## How does the InP growth rate fall off behind the leading edge of the susceptor?

> I want to model InP growth in a flat horizontal channel with N2 as carrier gas. The channel is 2 cm high, the mean gas velocity is 0.5 m/s, the gas is at 900 K and 100000 Pa, and the indium precursor enters at a mole fraction of 0.01 %. The precursor diffuses slowly and the surface takes up whatever reaches it. What growth rate should I expect at 2, 5 and 10 cm from the leading edge? I have seen a power law in the distance and also an exponential decay. Which one applies?

---

## Answer

Near the leading edge the growth rate follows $x^{-1/3}$. The exponential belongs to the far end of a long channel. The seven problems below derive both laws, find the first correction to the power law, and then put in your numbers.

**Model and conventions.** The coordinate $x$ runs downstream from the leading edge and $y$ runs upward from the susceptor. The lid is at $y=h$. The premises are:

- The flow is steady, two-dimensional, laminar and fully developed, with mean velocity $v$.
- Temperature, gas density and the diffusion coefficient $D$ are uniform. Thermal diffusion and gas-phase reactions are left out.
- The precursor is dilute and enters at $x=0$ with uniform concentration $c_0$ (molecules per volume).
- The susceptor absorbs perfectly, so $c=0$ at $y=0$. The lid is impermeable.
- Diffusion along $x$ is left out. Problem 7 compares its scale with that of diffusion across the channel.

The flux $J$ counts molecules per area and time and is positive towards the susceptor.

### Problem 1: The flow next to the susceptor

**Find the velocity profile, its slope at the susceptor, and the transport equation that holds close to the surface.**

**Solution.** A constant pressure gradient makes $u''(y)$ constant. With no slip at both walls, $u=Ay(h-y)$. The mean of this profile is $Ah^2/6$, and setting it equal to $v$ gives

$$u(y)=6v\,\frac{y}{h}\left(1-\frac{y}{h}\right).$$

The slope at the susceptor is therefore

$$\gamma=u'(0)=\frac{6v}{h}.$$

Under the premises above, precursor conservation reads

$$u(y)\,\frac{\partial c}{\partial x}=D\,\frac{\partial^2 c}{\partial y^2}.$$

Just behind the leading edge the depleted layer is thin compared with $h$. To leading order in its thickness over $h$, the velocity inside it is $\gamma y$, and the lid can be moved to infinity:

$$\gamma y\,\frac{\partial c}{\partial x}=D\,\frac{\partial^2 c}{\partial y^2},\qquad c(x,0)=0,\qquad c\to c_0\ \text{ for } y\to\infty .$$

### Problem 2: The shape of the depleted layer

**Solve this leading-order equation.**

**Solution.** The reduced problem contains no fixed length in $y$, so look for a profile that keeps its shape and merely stretches. If the layer has thickness $\delta$, the left side of the equation scales as $\gamma\delta c_0/x$ and the right side as $Dc_0/\delta^2$. Balancing them gives $\delta^3\propto Dx/\gamma$. A factor of 9 keeps the later algebra short:

$$\delta(x)=\left(\frac{9Dx}{\gamma}\right)^{1/3},\qquad \eta=\frac{y}{\delta},\qquad c=c_0f_0(\eta).$$

Since $\delta'(x)=\delta/(3x)$, the derivative at fixed $y$ is

$$\frac{\partial c}{\partial x}=-\frac{c_0\,\eta f_0'}{3x}.$$

Inserting this and multiplying by $\delta^2/(Dc_0)$ gives

$$-\frac{\gamma\delta^3}{3Dx}\,\eta^2f_0'=f_0''.$$

The prefactor $\gamma\delta^3/(3Dx)$ equals 3 by the definition of $\delta$, so

$$f_0''+3\eta^2f_0'=0 .$$

One integration gives $f_0'=Ce^{-\eta^3}$. The constant follows from $f_0(0)=0$ and $f_0(\infty)=1$. With $t=s^3$,

$$\int_0^\infty e^{-s^3}ds=\frac13\int_0^\infty t^{-2/3}e^{-t}dt=\frac13\Gamma\!\left(\tfrac13\right)=\Gamma\!\left(\tfrac43\right),$$

and hence

$$f_0(\eta)=\frac{1}{\Gamma(4/3)}\int_0^\eta e^{-s^3}ds .$$

The inlet condition is also met: at fixed $y>0$, letting $x\to0$ sends $\eta\to\infty$ and $c\to c_0$.

### Problem 3: The local flux and growth rate

**Find $J(x)$ and convert it to a growth rate.**

**Solution.** The flux to the susceptor is $D$ times the concentration gradient there:

$$J_0(x)=\frac{Dc_0}{\delta}f_0'(0)=\frac{Dc_0}{\Gamma(4/3)}\left(\frac{\gamma}{9Dx}\right)^{1/3}.$$

Collecting the powers of $D$ and inserting $\gamma=6v/h$ gives the entrance-region law:

$$\boxed{J_0(x)=K\,c_0\,D^{2/3}\left(\frac{6v}{hx}\right)^{1/3},\qquad K=\frac{1}{9^{1/3}\,\Gamma(4/3)}}$$

The numerical constant is $K$ = 0.538. Here $v$ is the mean velocity. The velocity at mid-height is $3v/2$, and inserting it instead would make the flux too large by a factor $(3/2)^{1/3}$.

Let each precursor molecule deliver one indium atom, let phosphorus be in excess, and let the layer hold $n_s$ indium atoms per volume. In a time $dt$ an area $a$ receives $J_0\,a\,dt$ indium atoms, which fill a layer of thickness $J_0\,dt/n_s$. The growth rate is

$$G=\frac{J}{n_s},$$

so $G$ falls as $x^{-1/3}$ wherever $J_0$ applies. Moving eight times further downstream halves it.

### Problem 4: Does the balance close?

**Find the total deposition up to a distance $L$, and confirm that the gas has lost the same amount.**

**Solution.** The flux diverges at $x=0$, but its integral is finite:

$$\int_0^LJ_0\,dx=\frac32\,L\,J_0(L).$$

The average growth rate from the leading edge to $L$ is thus $3/2$ times the local rate at $L$.

Now count what is missing from the gas stream at $x=L$. Per unit width, the missing precursor current is

$$\int_0^\infty\gamma y\,(c_0-c)\,dy=\gamma c_0\delta^2\int_0^\infty\eta\,(1-f_0)\,d\eta .$$

Integration by parts turns the last integral into

$$\frac12\int_0^\infty\eta^2f_0'\,d\eta=\frac{1}{2\,\Gamma(4/3)}\cdot\frac13=\frac{1}{6\,\Gamma(4/3)} .$$

With $\gamma\delta^2=9DL/\delta$, the missing current is

$$\frac{9DL}{\delta}\cdot\frac{c_0}{6\,\Gamma(4/3)}=\frac32\,L\,\frac{Dc_0}{\Gamma(4/3)\,\delta}=\frac32\,L\,J_0(L).$$

The gas loses what the surface gains.

The incoming current per unit width is $vhc_0$. To leading order, the fraction of precursor consumed up to $L$ is therefore

$$\Phi_0(L)=\frac{3\,L\,J_0(L)}{2\,vhc_0}.$$

### Problem 5: The first departure from the power law

**The true velocity profile bends below the straight line $\gamma y$. How does this change the flux?**

**Solution.** Restore the full profile $u=\gamma y(1-y/h)$ and treat $\varepsilon=\delta/h$ as small:

$$\frac{c}{c_0}=f_0(\eta)+\varepsilon f_1(\eta)+\dots$$

Because $\varepsilon$ grows as $x^{1/3}$, its own derivative $\varepsilon/(3x)$ enters. The transport equation becomes

$$3\eta(1-\varepsilon\eta)\left[-\eta f_0'-\varepsilon\eta f_1'+\varepsilon f_1\right]=f_0''+\varepsilon f_1''.$$

The terms without $\varepsilon$ reproduce Problem 2. The terms linear in $\varepsilon$ give

$$f_1''+3\eta^2f_1'-3\eta f_1=3\eta^3f_0',\qquad f_1(0)=f_1(\infty)=0 .$$

The function $\eta$ solves the equation with zero right side. This suggests $f_1=\eta\,q(\eta)$, which leaves a first-order equation for $q'$:

$$\eta q''+(2+3\eta^3)\,q'=\frac{3\eta^3e^{-\eta^3}}{\Gamma(4/3)} .$$

Try $q'=B\eta^3e^{-\eta^3}$. The left side becomes

$$\left(3B\eta^3-3B\eta^6+2B\eta^3+3B\eta^6\right)e^{-\eta^3}=5B\eta^3e^{-\eta^3},$$

so $B=3/[5\,\Gamma(4/3)]$. The homogeneous solution $q'\propto\eta^{-2}e^{-\eta^3}$ must be absent, because it would make $f_1(0)$ nonzero. The condition at infinity fixes the remaining constant:

$$q(\eta)=-\frac{3}{5\,\Gamma(4/3)}\int_\eta^\infty s^3e^{-s^3}ds .$$

The integral from zero equals $\Gamma(4/3)/3$, so $f_1'(0)=q(0)=-1/5$.

The lid adds no term at this order. The gradient of $f_0$ there is proportional to $e^{-(h/\delta)^3}$, which vanishes faster than any power of $\varepsilon$ as $\varepsilon\to0$. The flux with its first correction is

$$J(x)\approx J_0(x)-\frac{Dc_0}{5h}.$$

The correction does not depend on $x$ or on $v$. Relative to $J_0$ it is a reduction by

$$r(x)=\frac{\Gamma(4/3)}{5}\,\frac{\delta(x)}{h},$$

which grows as $x^{1/3}$. The bent profile carries less precursor past the surface than the straight one, and the flux drops accordingly.

Integrating the correction up to $L$ also updates the consumed fraction:

$$\Phi(L)\approx\Phi_0(L)-\frac{DL}{5vh^2}.$$

### Problem 6: Where the exponential comes from

**Find the behaviour far downstream and the distance over which it emerges.**

**Solution.** Use $X=Dx/(vh^2)$ and $Y=y/h$. The full channel equation is

$$w(Y)\,\frac{\partial c}{\partial X}=\frac{\partial^2c}{\partial Y^2},\qquad w=6Y(1-Y),$$

with $c=0$ at $Y=0$ and $\partial c/\partial Y=0$ at $Y=1$. Separation of variables gives

$$c=c_0\sum_{n\ge1}A_n\varphi_n(Y)\,e^{-\lambda_nX},\qquad \varphi_n''+\lambda_nw\varphi_n=0 .$$

By Sturm–Liouville theory the $\lambda_n$ are positive and increasing, and $\varphi_1$ can be chosen positive inside the channel. The uniform inlet then gives

$$A_1=\frac{\int_0^1w\varphi_1\,dY}{\int_0^1w\varphi_1^2\,dY}>0,$$

so the slowest mode is present and dominates for $X\to\infty$:

$$J\to\frac{Dc_0}{h}\,A_1\varphi_1'(0)\,e^{-\lambda_1X}.$$

To get the eigenvalues, expand $\varphi$ in the functions $\sin[(i+\tfrac12)\pi Y]$ with $i=0,1,2,\dots$, which satisfy both wall conditions. Multiplying the equation by one of these functions and integrating by parts gives the matrix problem $Aa=\lambda Ba$ with

$$A_{ij}=\frac{\pi^2}{2}\left(i+\tfrac12\right)^2\delta_{ij},\qquad B_{ij}=\frac12\left[g(i-j)-g(i+j+1)\right],$$

$$g(0)=1,\qquad g(n)=-\frac{6\,[1+(-1)^n]}{\pi^2n^2}\quad(n\neq0).$$

In these matrices $\delta_{ij}$ is the Kronecker symbol. Twelve functions give $\lambda_1$ = 2.43 and $\lambda_2$ = 23.6.

Two lengths follow:

$$\ell_1=\frac{vh^2}{\lambda_1D},\qquad \ell_{12}=\frac{vh^2}{(\lambda_2-\lambda_1)D}.$$

The far-downstream growth rate falls by a factor $e$ over each $\ell_1$. The second mode fades relative to the first by a factor $e$ over each $\ell_{12}$, so $\ell_{12}$ sets the distance over which the pure exponential emerges.

This settles the apparent conflict between your two laws. The exponentials are present from $x=0$ onward. Near the edge many of them add up to $x^{-1/3}$, and far downstream the slowest one remains.

### Problem 7: Your InP channel

**Evaluate the growth rate at the three positions and check that they lie in the entrance region.**

**Solution.** Two parameters are missing from your list, so I assume them:

- a precursor diffusion coefficient $D$ = 0.5 cm²/s in the hot N2
- an indium density $n_s$ = 2 × 10²² cm⁻³ in the layer

The growth rates below are therefore those of the model.

*Concentration and shear.* The ideal gas law at mole fraction $\xi$ gives $c_0=\xi p/(k_BT)$ = 8.05 × 10¹⁴ cm⁻³. The wall slope is $\gamma=6v/h$ = 150 s⁻¹.

*Growth rates.* With $\delta$ from Problem 2, $J_0$ from Problem 3 and the correction from Problem 5:

| $x$ (cm) | $\delta/h$ | $J_0/n_s$ (nm/s) | corrected $G$ (nm/s) |
|---|---|---|---|
| 2 | 0.196 | 0.576 | 0.555 |
| 5 | 0.266 | 0.424 | 0.404 |
| 10 | 0.335 | 0.337 | 0.316 |

*Upstream limit.* Diffusion along $x$ has the scale $Dc_0/x^2$, against $Dc_0/\delta^2$ across the layer. The ratio is $(\delta/x)^2$, which is 0.0383 at the first position and decreases downstream. The two scales become equal where $\delta=x$, at

$$x_a=3\sqrt{\frac{D}{\gamma}},$$

which is 0.173 cm here. The power law requires $x\gg x_a$, so its divergence at $x=0$ should not be read as a real growth rate.

*Downstream limit.* At the last position the first correction lowers the flux by 5.98 %. The length over which the pure exponential emerges is $\ell_{12}$ = 18.9 cm, and the decay length of that exponential is $\ell_1$ = 165 cm. All three positions lie upstream of $\ell_{12}$, so the power law with its small correction is the one to use.

The distance $x$ from the leading edge is varied on logarithmic axes, at fixed $v$ = 0.5 m/s, $h$ = 2 cm, $D$ = 0.5 cm²/s, $c_0$ = 8.05 × 10¹⁴ cm⁻³ and $n_s$ = 2 × 10²² cm⁻³. The leading law $J_0/n_s$ is a straight line, and the corrected growth rate bends gradually below it. The points mark the corrected rates at your three positions.

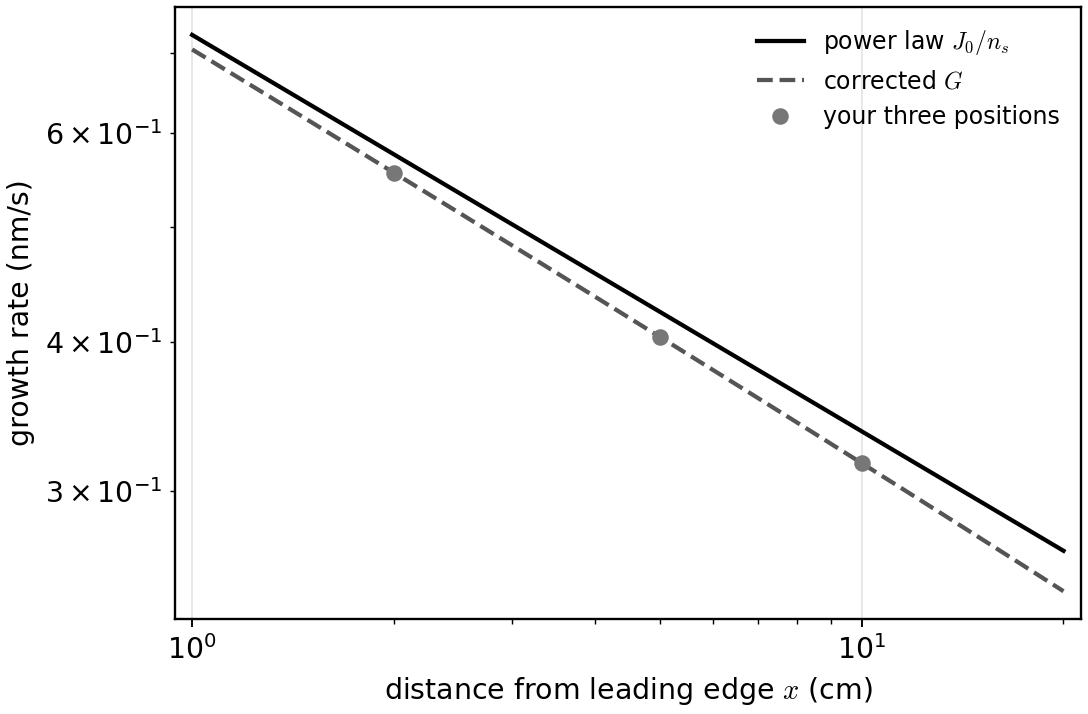

*Uniformity.* Between the first and last positions the leading law predicts a thickness ratio of 1.71. The corrected rates give 1.76. Subtracting the same constant from both fluxes raises their ratio.

*Precursor use.* Up to the last position the surface consumes 12.0 % of the incoming indium, from the corrected $\Phi$ of Problem 4 and Problem 5.

*The role of slow diffusion.* Halving $D$ at fixed $c_0$, $v$ and $h$ multiplies $J_0$ by $2^{-2/3}$, which is 0.630. It also doubles $\ell_{12}$ and doubles the distance at which $\delta/h$ reaches a given value. In the entrance region, slower diffusion lowers the growth rate, and it stretches the region in which the rate falls as $x^{-1/3}$.